# The Kleinman parameter from two intercepts

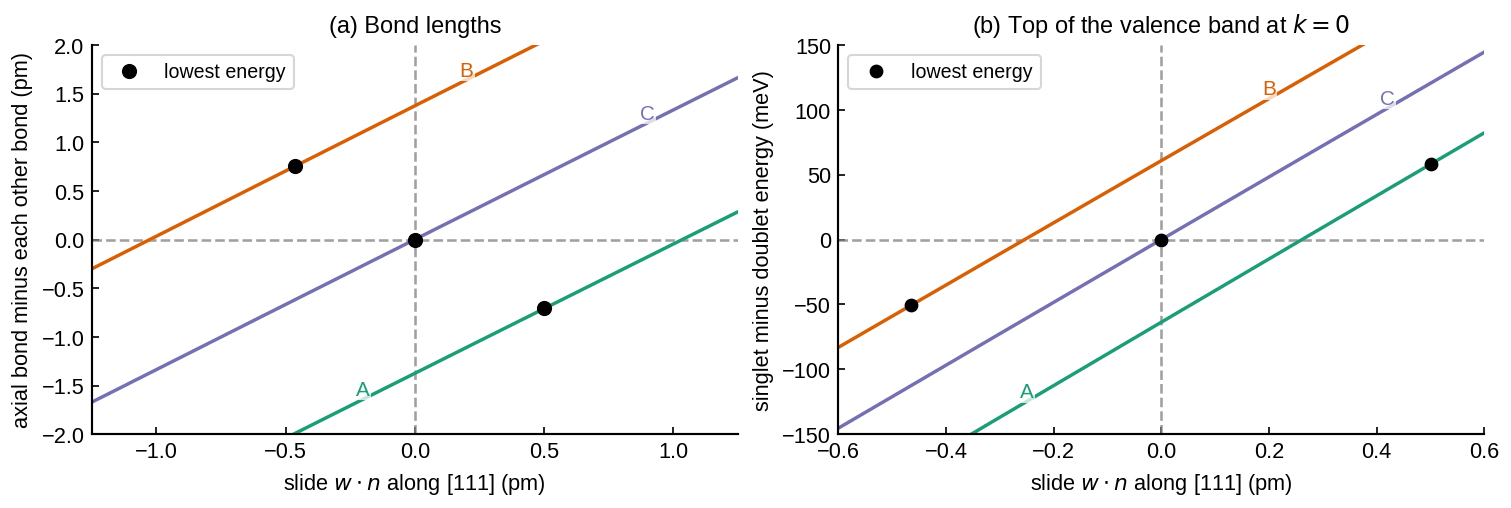

Diamond's two sublattices may slide against each other under [111] strain. The lines belong to an axial strain $\varepsilon$ of $+1\%$ (B), zero (C) and $-1\%$ (A), with lateral dimensions held. The dots minimize the energy of a tight-binding model with round parameters.

## Derivation

Let $d_0$ be the unstrained bond length, $n$ the unit vector along the axial bond from sublattice 1 to 2, and $w$ the shift of sublattice 2 relative to 1 beyond the uniform deformation. Write $u=w\cdot n$. The axial bond lengthens by $\varepsilon d_0+u$. Each other bond has direction cosine $-1/3$ along $n$, so to first order it lengthens by

$$-\tfrac13\left(-\tfrac13\varepsilon d_0+u\right)=\tfrac19\varepsilon d_0-\tfrac13u .$$

The difference plotted in (a) is therefore

$$D=\tfrac89\,\varepsilon d_0+\tfrac43\,u ,$$

which vanishes at $u_0=-\tfrac23\varepsilon d_0$. The Kleinman parameter $\zeta$ measures the equilibrium slide $u^*$ on this scale: to first order,

$$\zeta=\frac{u^*}{u_0}.$$

## Test and estimate

The lines in (a) should be parallel, with slope $4/3$. With $d_0=154.6$ pm, neighbouring lines should be 1.37 pm apart vertically. Check both along the dashed vertical and on C.

Now divide the horizontal position of B's dot by that of B's zero crossing. The ratio is about 0.45; A gives about 0.48. Averaging opposite strains cancels the leading correction, leaving $\zeta\approx0.47$.

The same ruler works in (b). Divide B's crossing there by its crossing in (a): the quotient, about a quarter, is the $\zeta$ at which the valence singlet and doublet change order. The model lies beyond this threshold, so its slide reverses the levels. Real diamond has $\zeta$ of roughly 0.1, so the reversal shouldn't be carried over to it.